Dear colleague,

The times at which three canisters of tetrakis(ethylmethylamido)zirconium run empty can tell you how fast the precursor decomposes in its source, and hence what fraction of a production charge reaches the reactor, even if your delivery meter is off by an unknown factor. I will show the inference on data made for this exercise and rounded as measurements would be. The parameters that come out belong to these data and to the model below; they are not measured properties of the compound.

The data

Each canister starts with N₀ = 1000 g of intact precursor and is drawn at a constant meter reading f until, at time t, no intact precursor is left. Times are in days (d). Runs A and B share one oven and one temperature.

Run A: T₁ = 363.0 K, f = 20.0 g/d, t = 48.2 d
Run B: T₁ = 363.0 K, f = 5.00 g/d, t = 153.9 d
Run C: T₂ = 383.0 K, f = 20.0 g/d, t = 33.1 d

The standard errors, all independent, are σ_N = 2 g for each charge, σ_f/f = 0.5 % for each reading, σ_t = 0.2 d for each lifetime and σ_T = 0.3 K for each oven. The true withdrawal rate is F = cf, with one unknown factor c for all runs. We want c, the rate constants k₁ and k₂ at the two temperatures, and the activation energy E.

The model

I assume that the charge has a uniform, constant temperature and decomposes by a first-order reaction with rate constant k > 0. The products neither change k nor count towards F, and F, averaged over the deposition cycles, stays constant until the charge is empty. Between T₁ and T₂, k follows the Arrhenius law k ∝ exp(−E/RT), with constant E and prefactor; R is the gas constant.

The intact mass N at time s then obeys dN/ds = −kN − F, with the solution

N(s) = (N₀ + F/k) exp(−ks) − F/k.

Setting N = 0 gives the lifetime t, and the delivered mass Ft gives the usable fraction η = Ft/N₀:

t = ln(1 + x)/k,  η = ln(1 + x)/x,  x = kN₀/F.  (1)

For the inversion, define the nominal lifetime q = N₀/f, which is 50 d for runs A and C and 200 d for run B. Since x = kq/c, equation (1) becomes

Φ(k, t) ≡ [exp(kt) − 1]/k = q/c.  (2)

The logarithmic derivatives of Φ are

∂ln Φ/∂ln t = h,  ∂ln Φ/∂ln k = h − 1,  (3)

where h = u/[1 − exp(−u)] and u = kt. The function h tends to 1 as u → 0. Its derivative has the numerator 1 − (1 + u) exp(−u), which is positive because exp(u) > 1 + u. So h exceeds 1 and increases with u.

The inversion

Suppose first that you trust the meter and set c = 1. Equation (2) then gives k = 0.00151 per day from run A but 0.00327 per day from run B, although both stood in the same oven. We therefore leave c free and eliminate it by dividing the two equations:

[exp(k₁t_B) − 1]/[exp(k₁t_A) − 1] = q_B/q_A.  (4)

By (3), the logarithmic derivative of the left side with respect to k₁ is h_B − h_A, which is positive for t_B > t_A. The left side thus rises from t_B/t_A at k₁ → 0 and grows without bound. A single positive root exists if 1 < t_B/t_A < q_B/q_A. Our ratios are 3.19 and 4, so the condition holds. Solving (4) numerically and putting the root into (2) gives

k₁ = 0.00400 per day,  c = q_A/Φ(k₁, t_A) = 0.941.

For run C, Φ rises with k from t_C without bound, so (2) has a single positive root if ct_C < q_C. This holds too, and k₂ = 0.0267 per day. With b = 1/T₁ − 1/T₂, the Arrhenius law gives

E = (R/b) ln(k₂/k₁) = 110 kJ/mol.  (5)

Runs A and C analysed with c = 1 would have given 158 kJ/mol. The usable fractions ct/q of runs A, B and C are 0.907, 0.724 and 0.623.

A single crossing of the curves for runs A and B fixes both k₁ = 0.00400 per day and c = 0.941 in the plot, which shows the factor c = q/Φ(k, t) that (2) requires at each trial k, with q and t held at the values of each run. The line c = 1 meets these two curves at different k, which is the disagreement you get by trusting the meter. The curve for the hotter run C comes down to the inferred c at k₂ = 0.0267 per day.

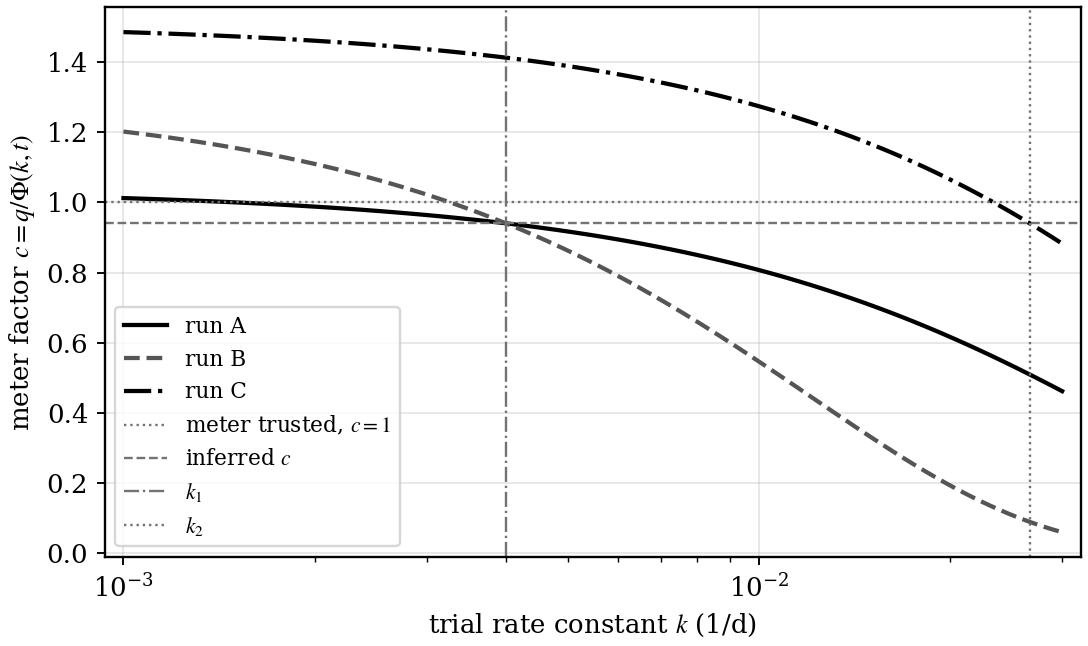

How the errors carry through

I work to first order in the errors, and δ denotes a small change. Taking the logarithm of (2) and using (3), we have for each run

(h − 1) δln k + δln c = e,  e ≡ δln q − h δln t.  (6)

All the mass, rate and time errors of a run enter through its e. The three e are independent, with variances

σ² = (σ_N/N₀)² + (σ_f/f)² + (hσ_t/t)².

For A, B and C the values of h are 1.099, 1.339 and 1.506, and those of σ are 0.71 %, 0.57 % and 1.1 %. Solving the three equations (6), with D = h_B − h_A, gives

δln k₁ = (e_B − e_A)/D,
δln c = [(h_B − 1)e_A − (h_A − 1)e_B]/D,
δln k₂ = (e_C − δln c)/(h_C − 1).  (7)

Each line is a sum of the e with known coefficients, so its variance is the sum of the squared coefficients times the corresponding σ². The relative standard errors are 3.8 % for k₁, 1.0 % for c and 2.9 % for k₂. The meter factor lies 6.1 standard errors below 1.

Two consequences of (7) bear on how you plan the runs. First, a relative error common to all charges or all readings makes the three e equal; it then goes wholly into c and leaves k₁ and k₂ unchanged. Second, the errors of runs A and B reach k₁ multiplied by 1/D, here 4.2. For small u, h ≈ 1 + u/2, so that 1/D ≈ 2/[k₁(t_B − t_A)]. The amplification diverges as the two lifetimes approach each other, and you reduce it by drawing run B more slowly.

Differentiating (5) gives

δE = (R/b)(δln k₂ − δln k₁) + (E/b)(δT₁/T₁² − δT₂/T₂²).  (8)

Both rate constants contain e_A and e_B, so their coefficients must be subtracted before squaring:

δln k₂ − δln k₁ = 1.38 e_A − 3.36 e_B + 1.98 e_C.

The standard error of ln(k₂/k₁) is then 0.030, whereas treating k₁ and k₂ as independent would give 0.048. The first term of (8) contributes 1.7 kJ/mol, and the oven temperatures contribute the larger amount of 2.3 kJ/mol. Added in quadrature, they give E = 110 ± 3 kJ/mol.

The production charge

Take a charge of 2000 g held at Tₚ = 373 K and drawn at a true rate of 25 g/d, and regard these three settings as free of error. The Arrhenius law interpolates the rate constant as

ln kₚ = (1 − w) ln k₁ + w ln k₂,  w = (1/T₁ − 1/Tₚ)/b.

Here w = 0.513 and kₚ = 0.0106 per day. Varying the rate constants and, through w, the oven temperatures gives

δln kₚ = (1 − w) δln k₁ + w δln k₂ − (E/R)[(1 − w) δT₁/T₁² + w δT₂/T₂²].

Inserting (7) and collecting the coefficients as before, I find a relative standard error of 3.6 % in kₚ. At fixed N₀ and F the right side of (2) is fixed, so (3) yields

δln η = δln t = −(1 − 1/h) δln kₚ.  (9)

At the production point x = 0.847 and 1 − 1/h = 0.253, so the prediction has a smaller relative error than the rate constant behind it. The canister is empty after 57.9 ± 0.5 d and delivers the fraction η = 0.724 ± 0.007 of its charge.

Because h > 1, equation (9) also shows that η falls as x grows. A required fraction therefore sets an upper limit on x, and through N₀ = xF/kₚ an upper limit on the charge, with the same relative error as kₚ. For η ≥ 0.90, equation (1) requires x ≤ 0.230. At this temperature and withdrawal rate you should then load no more than 543 ± 20 g per canister, and a charge of that size lasts 19.6 d.

With best regards